**How far does a radical lag behind its steady-state density while the plasma source fades out?**

In my model of a process chamber, a plasma source makes radicals at a rate P that falls slowly. They are lost at the rate k n + b n², where n is their density. The steady-state approximation sets P = k n + b n² at each moment and gives a density n_ss. I have read that the true density differs from n_ss by minus the radical's lifetime times dn_ss/dt. How does this follow, which lifetime is meant when part of the loss is second order, and how do I get the higher orders?

**Answer**

To first order, n − n_ss = −τ dn_ss/dt. Here τ is the relaxation time of a small disturbance of n, which for your loss law is τ = 1/(k + 2b n_ss). The mean lifetime is 1/(k + b n_ss), and the two agree if b = 0. Higher orders follow from a functional iteration that gains at least one order per step.

**1. Premises**

Let x be a slow variable and y the scaled radical density, both dimensionless, with time t in units of the slow time scale:

dx/dt = f(x, y)
ε dy/dt = g(x, y), with 0 < ε ≪ 1

A prime means d/dx, and the subscript y means ∂/∂y. The functions f and g are smooth. On a closed, bounded interval of x there is a smooth steady-state curve h₀(x) with g(x, h₀) = 0, and g_y ≤ −c < 0 in a strip around it.

Under these conditions Fenichel's theorem gives, for small enough ε, a curve y = h(x, ε) that solutions follow as long as x stays in the interval. For any chosen M, the curve has M continuous derivatives in x and ε jointly, down to ε = 0, where h = h₀. This is the slow manifold.

**2. The invariance equation**

On the curve, the chain rule gives dy/dt = h′ f(x, h). The rate equation gives ε dy/dt = g(x, h). Hence

ε h′(x) f(x, h) = g(x, h)   (A)

A solution that starts off the curve approaches it. Put y = h + z. Then

ε dz/dt = g(x, h+z) − ε h′ f(x, h+z)

Subtract (A), written as 0 = g(x, h) − ε h′ f(x, h):

ε dz/dt = B z, with B = ⟨g_y⟩ − ε h′ ⟨f_y⟩

The brackets are averages over the segment from h to h + z. For small ε, B ≤ −c/2, so |z| falls at least as fast as exp(−ct/2ε) while the solution stays in the strip. From here on I take this transient to have died out.

**3. Expansion in ε**

Insert h = h₀ + ε a₁ + ε² a₂ + O(ε³) into (A) and evaluate f, g and their derivatives at y = h₀.

Order ε: h₀′ f = g_y a₁, so

a₁ = h₀′ f / g_y

Order ε²: the left side gives a₁′ f + h₀′ f_y a₁, and the right side gives g_y a₂ + ½ g_yy a₁². Hence

a₂ = (a₁′ f + h₀′ f_y a₁ − ½ g_yy a₁²) / g_y

**4. Why the first term is a lag**

To leading order the steady-state value changes at the rate dh₀/dt = h₀′ f. At fixed x, a small disturbance of y about h₀ obeys dz/dt = (g_y/ε) z, so it relaxes in the time τ = −ε/g_y. The first-order term is therefore

h − h₀ = ε h₀′ f / g_y + O(ε²) = −τ dh₀/dt + O(ε²)

The product τ dh₀/dt does not depend on the unit of time, so the formula holds in seconds as well. Since h₀(t − τ) = h₀(t) − τ dh₀/dt + O(τ²), the radical shows the steady-state value of a time τ earlier, to this order. If the steady-state value is falling, the radical lies above it.

For your loss law, ∂(dn/dt)/∂n = −(k + 2b n), which gives the τ stated at the top. The mean lifetime is density divided by total loss rate, n/(k n + b n²) = 1/(k + b n).

**5. Fraser iteration**

Start with H₀ = h₀. Given Hₙ, put its slope into (A) and solve for the new curve:

g(x, Hₙ₊₁) = ε Hₙ′ f(x, Hₙ₊₁), taking the root near h₀   (B)

For small ε the y-derivative g_y − ε Hₙ′ f_y is below −c/2, so the implicit function theorem supplies this root.

Let δₙ = Hₙ − h. Subtract (A) from (B), then add and subtract ε h′ f(x, Hₙ₊₁):

g(x, Hₙ₊₁) − g(x, h) = ε δₙ′ f(x, Hₙ₊₁) + ε h′ [f(x, Hₙ₊₁) − f(x, h)]

Both differences are proportional to δₙ₊₁, so

δₙ₊₁ = ε δₙ′ f(x, Hₙ₊₁) / Bₙ

where Bₙ is the B of section 2 with z = δₙ₊₁, and is again below −c/2.

Now use induction. The claim is that δₙ and its x-derivatives up to order M − 1 − n are O(εⁿ⁺¹).

- For n = 0 this holds because h is smooth in x and ε jointly and equals h₀ at ε = 0.
- In the step from n to n + 1, the slope δₙ′ uses up one derivative. The factors f(x, Hₙ₊₁) and 1/Bₙ have bounded x-derivatives up to order M − 2 − n, and the prefactor ε adds one order.

Choosing M larger than the number of steps, we get Hₙ = h + O(εⁿ⁺¹). Each iteration gains at least one order.

**6. Your chamber in scaled form**

Let the source fade as dP/dt = −P/T. Define

x = bP/k², y = bn/k, ε = 1/(kT), with time in units of T

Then dn/dt = P − k n − b n² becomes

dx/dt = −x, ε dy/dt = x − y − y²

With r = √(1 + 4x), the formulas above give

h₀ = (r − 1)/2, a₁ = x/r², a₂ = x(1 − x)/r⁵

Equation (B) is now a quadratic with the positive root

Hₙ₊₁ = ½ [√(1 + 4x(1 + ε Hₙ′)) − 1]

The first slopes are h₀′ = 1/r and

H₁′ = [1 + ε(1 + 2x)/r³] / √(1 + 4x + 4εx/r)

This model also has an invariant curve in closed form. Put y = ε (du/dt)/u. The rate equation becomes linear:

ε² d²u/dt² + ε du/dt = x u

With ν = 1/ε and s = 2ν√x, one solution is u = s^ν K_ν(s), where K_ν is the modified Bessel function of the second kind. Since d(s^ν K_ν)/ds = −s^ν K_{ν−1} and ds/dt = −s/2,

h = √x K_{ν−1}(s) / K_ν(s)

The uniform large-order expansion of K_ν turns this into a series in ε that starts with h₀ and can be differentiated term by term. The error estimate of section 5 therefore applies to it.

**7. Numbers**

Take a model chamber with these assumed parameters: k = 50 s⁻¹, b = 10⁻¹² cm³ s⁻¹, T = 0.1 s, and P = 2 × 10¹⁵ cm⁻³ s⁻¹ at the moment considered. Then ε = 0.200 and x = 0.800.

The steady-state density is n_ss = 2.62 × 10¹³ cm⁻³. The relaxation time is τ = 9.76 ms, and the mean lifetime is 13.1 ms.

Because dn_ss/dP = 1/(k + 2b n_ss) = τ, we have dn_ss/dt = −τP/T, and the first-order excess is

n − n_ss = τ² P/T = 1.90 × 10¹² cm⁻³

The closed-form curve gives an excess of 1.91 × 10¹² cm⁻³. Using the mean lifetime in place of τ in −τ dn_ss/dt would give 2.56 × 10¹² cm⁻³.

The first-order excess with the relaxation time levels off together with the closed-form excess at high source rates, whereas the estimate with the mean lifetime climbs well above both; at low rates the two estimates merge. Plotted is n − n_ss against the momentary source rate P, with k = 50 s⁻¹, b = 10⁻¹² cm³ s⁻¹ and T = 0.1 s held fixed.

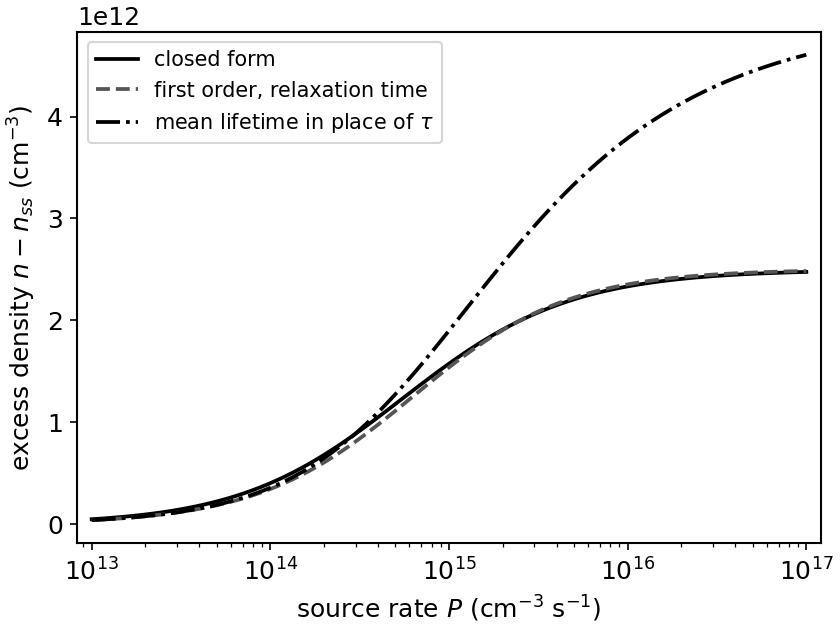

The iterates, converted by n = (k/b) y, compare with the closed-form density 2.8145 × 10¹³ cm⁻³ as follows:

- H₀: 2.6235 × 10¹³ cm⁻³, error −6.79 %
- H₁: 2.8105 × 10¹³ cm⁻³, error −0.139 %
- H₂: 2.8148 × 10¹³ cm⁻³, error 0.0115 %

To check the orders, keep x fixed and lower ε from 0.02 to 0.01. The error of H₁ falls by a factor of 3.97 and that of H₂ by a factor of 7.92. The leading terms, proportional to ε² and ε³, give factors of 4 and 8.